# A delay-locked loop with extra latency: a wrong stability limit and its repair

The statement annotated here reads: *a first-order delay-locked loop that corrects a fraction $K$ of each measured error one cycle later is stable for $0<K<2$, and it turns white delay noise of variance $s^2$ into a total delay error of variance $2s^2/(2-K)$.* Comment 5 carries this statement over to a loop with extra cycles of latency. **That attempt is wrong**, and so are the design figures drawn from it.

## Beside the statement

**1. At "delay error".** A deskew loop adjusts a delay line in series with a clock tree, so that the edge at the far end lines up with a reference edge. Number the edges by $n$. Let $e_n$ be the arrival time of edge $n$ minus that of its reference edge, positive when the edge is late, and split it as

$$e_n=c_n+w_n. \tag{1}$$

Here $c_n$ is the offset of the line from the setting that aligns the edges, and $w_n$ is the delay noise picked up by that one edge. The premises are these:

- The $w_n$ have zero mean and variance $s^2$, and are uncorrelated from edge to edge.
- The reference has no jitter.
- The detector reports $e_n$ linearly and adds no noise.
- The setting is continuous, stays within the range of the line, and is updated once per cycle by an accumulator.

The gain $K$ is the delay removed from the line per unit of measured error, a pure number.

**2. At "one cycle later".** Allow a fixed whole number $D$ of extra cycles between detector and accumulator:

$$c_{n+1}=c_n-K\,e_{n-D}. \tag{2}$$

A measurement on edge $n$ then first acts on edge $n+D+1$. The statement is the case $D=0$.

"Stable" means that, with the noise switched off, every initial condition decays to zero. Variances refer to the stationary state of a stable loop. In that state $c_n$ is a convergent weighted sum of $w_{n-D-1},w_{n-D-2},\dots$, so it is uncorrelated with every $w_m$ with $m\ge n-D$. In particular it is uncorrelated with $w_n$, and the variances in (1) add:

$$\sigma_e^2=\sigma_c^2+s^2. \tag{3}$$

Define the jitter enhancement as the variance ratio $G_D=\sigma_e^2/s^2$. The rms error is $s\sqrt{G_D}$.

**3. At "$2s^2/(2-K)$".** For $D=0$, equations (1) and (2) give

$$c_{n+1}=(1-K)\,c_n-K\,w_n. \tag{4}$$

An initial offset decays as $(1-K)^n$ when $|1-K|<1$, which is the range $0<K<2$. The two terms on the right of (4) are uncorrelated, so $\sigma_c^2=(1-K)^2\sigma_c^2+K^2s^2$. Solving this and using (3),

$$\sigma_c^2=\frac{K s^2}{2-K},\qquad G_0=\frac{2}{2-K}. \tag{5}$$

The enhancement exceeds 1 because the loop writes a correction for each noise sample into the line, while the next edge brings a fresh sample uncorrelated with it.

## The wrong attempt

**4. At the loop to be designed.** Take a model FPGA clock-deskew loop at 100 MHz, with period $T$ = 10 ns. Its assumed parameters are:

- $D$ = 2 register stages between detector and accumulator;
- delay noise $s$ = 20 ps;
- an initial skew $E$ = 200 ps;
- a line that reaches 2 ns to either side of the aligning setting.

The design asks for fast settling and an rms error of at most 25 ps. All figures below belong to this model.

**5. At the argument, which is wrong.** The accumulator receives each measurement two cycles late:

$$c_{n+1}=c_n-K\,e_{n-2}. \tag{W1}$$

"A measurement is the offset of the line plus a noise sample, and the registers make that sample two cycles old":

$$e_{n-2}=c_n+w_{n-2}. \tag{W2}$$

Substitution gives

$$c_{n+1}=(1-K)\,c_n-K\,w_{n-2}. \tag{W3}$$

A shifted white sequence is white and has the same variance, so (W3) is (4) with the noise renamed. The limit and the variance seem to survive:

$$0<K<2,\qquad \sigma_e^2=\frac{2s^2}{2-K}\qquad\text{(wrong for }D=2\text{)}. \tag{W4}$$

Three **wrong conclusions** follow. The gain $K=1$ would remove the skew with the first correction, stay a factor of 2 below instability, and leave an rms error of 28.3 ps. The gain $K=1/2$ would leave 23.1 ps, inside the budget. The budget itself would admit any gain up to 0.72.

## The symptom

**6. At "would remove the skew".** Test this against (W1), which is the update rule itself. Switch off the noise, so that $e_n=c_n$, and close the loop at edge 0 with both registers holding zero. The first correction arrives at edge 3, hence $e_0=e_1=e_2=E$. With $K=1$ the later edges obey $e_{n+1}=e_n-e_{n-2}$.

| Edge $n$ | $e_n/E$ from (W3), wrong | $e_n/E$ from the update rule |
|---|---|---|
| 2 | 1 | 1 |
| 3 | 0 | 0 |
| 4 | 0 | -1 |
| 5 | 0 | -2 |
| 6 | 0 | -2 |
| 7 | 0 | -1 |
| 8 | 0 | 1 |
| 9 | 0 | 3 |
| 10 | 0 | 4 |
| 11 | 0 | 3 |
| 12 | 0 | 0 |
| 13 | 0 | -4 |
| 14 | 0 | -7 |

The error reaches zero on schedule, passes through it, and swings with growing amplitude. At edge 18, which comes 180 ns after closing, the rule first demands an offset beyond the range of the line, 2.2 ns. The linear model ends there. A gain that was supposed to have a margin of 2 has driven the line to its stop without any noise.

**7. At the shape of the swing.** Equation (W3) has the single real mode $(1-K)^n$. Such a mode keeps its sign, vanishes, or changes sign at every edge, and its instability at $K=2$ would be an oscillation at half the clock frequency, 50 MHz. The table shows four negative edges followed by four positive ones. No value of $K$ in (W3) produces that pattern. The attempt has therefore lost part of the order of the recursion, and adjusting its gain cannot repair it.

## The faulty line

**8. At (W2).** Equation (1), written for edge $n-2$, is

$$e_{n-2}=c_{n-2}+w_{n-2}.$$

Line (W2) ages the noise but leaves the offset up to date. Two applications of (W1) give the term that it drops:

$$c_{n-2}-c_n=K\,(e_{n-3}+e_{n-4}).$$

These are the corrections that had been ordered, but had not yet reached the line, when edge $n-2$ was measured. The loop does not allow for them and orders them again. In the table, edges 0, 1 and 2 each report the same skew $E$, and each report is corrected in full. A total of $3E$ is removed where $E$ was needed, which leaves $-2E$ at edge 5.

**9. At "a shifted white sequence is white".** This sentence is true, but it accounts for just one of the two places where the latency enters. Let $z^{-1}$ stand for a delay of one cycle. The transfer function from $w$ to $c$ is

$$-\frac{Kz^{-D}}{z-1+K}\quad\text{(wrong)},\qquad -\frac{Kz^{-D}}{z-1+Kz^{-D}}\quad\text{(from (1) and (2))}.$$

The factor $z^{-D}$ in the numerator has modulus 1 on the unit circle and leaves the variance unchanged. The factor in the denominator moves the poles. Keeping $K<2$ amounts to placing the registers outside the feedback path.

## The mended derivation

**10. At the recursion.** With the correct index, (1) and (2) give

$$c_{n+1}=c_n-K\,c_{n-D}-K\,w_{n-D}. \tag{6}$$

Without noise, $c_n=z^n$ is a solution when $z$ is a root of

$$p(z)=z^{D}(z-1)+K. \tag{7}$$

There are $D+1$ roots, and stability means that all of them lie strictly inside the unit circle.

For $K\le0$ we have $p(1)\le0$, while $p$ is positive at large real $z$. A real root then lies at or above 1, and the loop is not stable. At $K=0$ there are $D$ roots at the origin and one at $z=1$. A small positive gain moves the latter to $1-K+O(K^2)$ and keeps the others near the origin, so the loop starts out stable. The roots depend continuously on $K$, and it stays stable until one of them reaches the circle.

**11. At the first crossing.** Complex roots come in conjugate pairs, and $z=1$ is no root for $K>0$. It is therefore enough to put $z=e^{i\omega}$ with $0<\omega\le\pi$, where $\omega$ is the phase advance per cycle. Using $e^{i\omega}-1=2i\sin(\omega/2)\,e^{i\omega/2}$, the condition $p=0$ becomes

$$K=2\sin\frac{\omega}{2}\,\exp\!\left\{i\left[\left(D+\tfrac12\right)\omega-\frac{\pi}{2}\right]\right\}. \tag{8}$$

A real positive $K$ requires the phase to be a multiple of $2\pi$, which selects $\omega_m=(4m+1)\pi/(2D+1)$ with $m=0,1,\dots$ and $\omega_m\le\pi$. The modulus $2\sin(\omega/2)$ increases over this interval, so the smallest such gain belongs to $m=0$:

$$K_{\max}=2\sin\frac{\pi}{2(2D+1)},\qquad \omega_0=\frac{\pi}{2D+1}. \tag{9}$$

At this gain the loop oscillates with a period of $4D+2$ cycles. For $D=0$, equation (9) returns the limit 2 and the alternation of comment 7. Since $\sin x<x$ for $x>0$, it also gives $K_{\max}<\pi/(2D+1)$, so no positive gain is stable for every latency.

**12. At "stable below, unstable above".** The first crossing leaves open whether a still larger gain brings the roots back. Along a root, $K=z^D(1-z)$, and logarithmic differentiation gives

$$\frac{d\ln K}{d\ln z}=D+\frac{z}{z-1}. \tag{10}$$

On the unit circle the conjugate of $z$ is $1/z$, so $z/(z-1)$ and its conjugate add up to 1. The right side of (10) thus has the positive real part $D+\tfrac12$. Its reciprocal has a positive real part as well, and that real part is $d\ln|z|/d\ln K$. Every crossing is outward as $K$ grows, and no root returns. The condition $0<K<K_{\max}$ is necessary and sufficient for stability.

**13. At the variance, where the terms are now correlated.** The step of comment 3 cannot be repeated, because $c_n$ and $c_{n-D}$ in (6) are correlated. Introduce the stationary covariance $R(k)=\langle c_nc_{n-k}\rangle$, where the brackets denote the average over the noise. It is even in $k$, and $R(0)=\sigma_c^2$.

Multiply (6) by $c_{n-k}$ with $k\ge0$ and average. By comment 2 the noise term drops out, which leaves

$$R(k+1)-R(k)=-K\,R(D-k). \tag{11}$$

These equations are homogeneous and do not fix the scale. For that, square $c_{n+1}-c_n=-Ke_{n-D}$, average, and use (3):

$$2\,[R(0)-R(1)]=K^2\,[R(0)+s^2]. \tag{12}$$

**14. At the solution for any latency.** For $1\le k\le D$, subtract (11) at $k-1$ from (11) at $k$. Then apply (11) once more, at the index $D-k$:

$$R(k+1)-2R(k)+R(k-1)=K\,[R(D-k+1)-R(D-k)]=-K^2R(k).$$

This is the recursion of a sinusoid. Define two angles by

$$K=2\sin\frac{\theta}{2},\qquad \psi=\left(D+\tfrac12\right)\theta,$$

with $0<\theta<\pi$, so that $K^2=2-2\cos\theta$. By (9) the stable range is $0<\psi<\pi/2$. For $0\le k\le D+1$ the covariance has the form

$$R(k)=R(0)\cos k\theta+b\sin k\theta. \tag{13}$$

Insert (13) into (12). The terms in $R(0)$ cancel and leave $-2b\sin\theta=K^2s^2$, that is, $b=-s^2\tan(\theta/2)$.

Next insert (13) into (11) at $k=D$. The left side is $K[b\cos\psi-R(0)\sin\psi]$ and the right side is $-KR(0)$. Hence $R(0)=-b\cos\psi/(1-\sin\psi)$. With $\cos\psi/(1-\sin\psi)=(1+\sin\psi)/\cos\psi$ and (3),

$$G_D=1+\tan\frac{\theta}{2}\;\frac{1+\sin\psi}{\cos\psi},\qquad 0<K<K_{\max}. \tag{14}$$

Equations (9) and (14) replace (W4), under the premises of comments 1 and 2. Both factors in the second term of (14) increase with $K$. The enhancement therefore rises steadily from 1 and diverges at $\psi=\pi/2$, the very gain at which the roots reach the circle. For $D=0$ we have $\psi=\theta/2$, the second term reduces to $K/(2-K)$, and (5) is recovered.

**15. At two extra cycles, without angles.** For $D=2$, equation (11) at $k=1$ gives $R(2)=(1-K)R(1)$, and at $k=0$ it then gives $R(0)=(1+K-K^2)R(1)$. Equation (12) becomes $\sigma_e^2=2(1-K)R(1)/K$. Subtracting $R(0)$ yields $s^2=(2-K)(1-K-K^2)R(1)/K$, and the ratio is

$$G_2=\frac{2(1-K)}{(2-K)(1-K-K^2)}=G_0\left(1+\frac{K^2}{1-K-K^2}\right). \tag{15}$$

The first positive zero of the denominator is $(\sqrt5-1)/2=2\sin(\pi/10)$, in agreement with (9). Beyond it there is no stationary state and (15) is no variance: at $K=1$ the expression equals zero, which (3) forbids.

**16. At a check made with low gain.** For small $K$, $\tan(\theta/2)=K/2+O(K^3)$, and the last factor of (14) is $1+(D+\tfrac12)K+O(K^2)$. At fixed $D$ this gives

$$G_D=1+\frac{K}{2}+\frac{2D+1}{4}\,K^2+O(K^3).$$

The latency first appears in the second order, where it adds $DK^2/2$. Agreement with (W4) to first order in $K$ is therefore no evidence for the limit 2.

## The size of the error

**17. At the limit.** For the 100 MHz clock, equation (9) gives:

| Extra cycles $D$ | $K_{\max}$ | Factor by which 2 is too high | Oscillation at the limit (MHz) |
|---|---|---|---|
| 0 | 2 | 1 | 50 |
| 1 | 1 | 2 | 16.7 |
| 2 | 0.618 | 3.24 | 10 |
| 3 | 0.445 | 4.49 | 7.14 |
| 4 | 0.347 | 5.76 | 5.56 |

One extra cycle already halves the limit. In the model loop, with two, the attempt overstates it by a factor of 3.24. The gain $K=1$, believed to be half the limit, is 1.62 times the limit.

**18. At the runaway of comment 6.** For $D=2$ the polynomial $p(z)=z^3-z^2+K$ has a local minimum of value $K-4/27$ at $z=2/3$. For $K>4/27$ it therefore has one real root $z_r$, which is negative, and a complex pair $\rho e^{\pm i\omega}$. The product of the roots is $-K$ and their sum is 1, so

$$\rho=\sqrt{-K/z_r},\qquad \cos\omega=\frac{1-z_r}{2\rho}.$$

At $K=1$ the real root is $z_r$ = −0.755, and $\rho$ = 1.151. The envelope doubles every $T\ln2/\ln\rho$ = 49.3 ns, and the oscillation has the frequency $\omega/(2\pi T)$ = 11.2 MHz. Its half period of 4.46 cycles accounts for the runs of four edges in comment 6.

**19. At the jitter of the gains that stay stable.** The bracket in (15) exceeds 1 throughout the stable range, so the attempt underestimates the jitter at every stable gain. With $s$ = 20 ps:

| $K$ | rms error from (W4), wrong (ps) | rms error from (15) (ps) | Variance ratio $G_2/G_0$ |
|---|---|---|---|
| 4/27 | 20.8 | 21.1 | 1.03 |
| 1/4 | 21.4 | 22.3 | 1.09 |
| 1/2 | 23.1 | 32.7 | 2 |
| 3/5 | 23.9 | 75.6 | 10 |
| 1 | 28.3 | unstable | no stationary state |

At $K=1/2$ the loop locks, but its variance is twice the predicted one and it misses the budget of 25 ps. That budget corresponds to $G_2$ = 1.56. Since $G_2$ increases with $K$, solving (15) for this value gives the largest admissible gain, 0.369. The attempt's figure of 0.72 lies outside the stable range altogether.

At what gain does the error of the attempt begin to matter? The plot shows the rms error against $K$ for $D$ = 2 and $s$ = 20 ps, from (15) and from the wrong (W4), up to $K$ = 0.6, just short of the limit $K_{\max}$ = 0.618. The curves nearly coincide at low gain, but the correct one crosses the budget of 25 ps at $K$ = 0.369 and climbs steeply toward the limit, while the wrong one stays inside the budget and gives no warning.

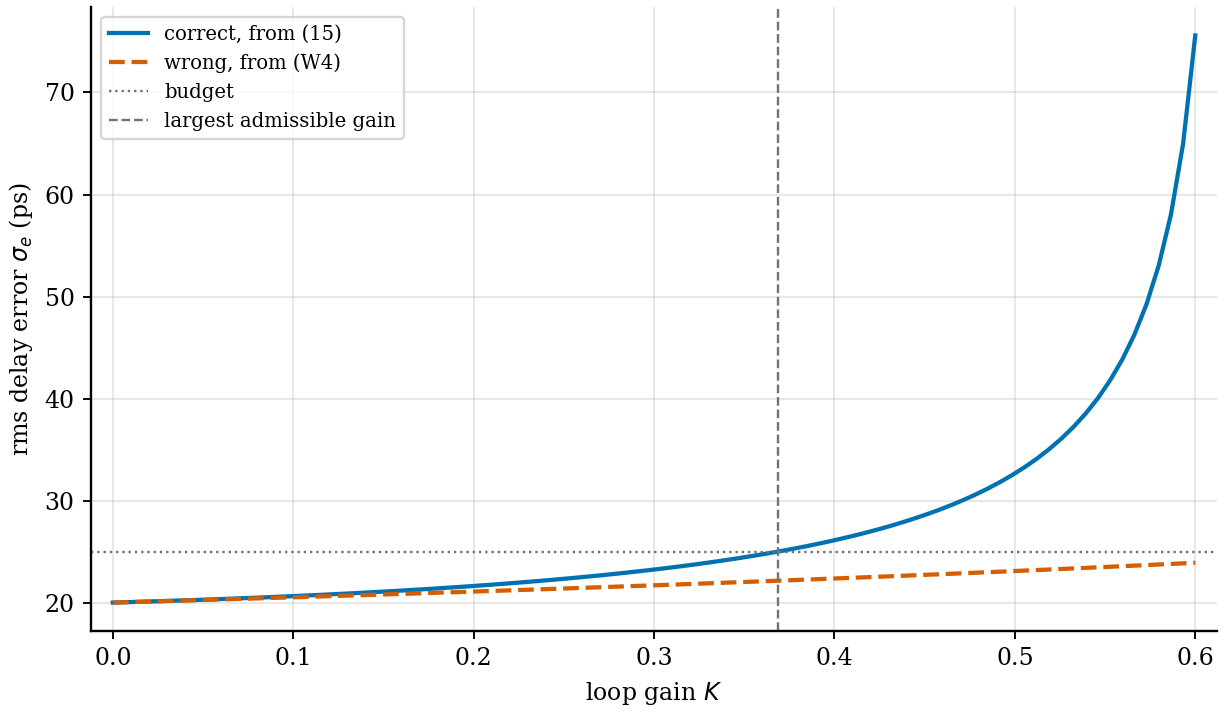

**20. At "fast settling".** The attempt chose $K=1$ to put its single pole at the origin. For $D=2$ the derivative $p'(z)=z(3z-2)$ vanishes at $z=2/3$ whatever the gain. By the Gauss–Lucas theorem, the roots of the derivative of a polynomial lie in the convex hull of the polynomial's own roots. At least one root of $p$ thus has modulus $2/3$ or more. The bound is attained at $K=4/27$, where

$$p(z)=\left(z-\tfrac23\right)^2\left(z+\tfrac13\right).$$

This gain gives the fastest asymptotic decay that the model loop can have, with modes $(2/3)^n$, $n(2/3)^n$ and $(-1/3)^n$. It lies a factor of 4.17 below the true limit, and its rms error of 21.1 ps meets the budget.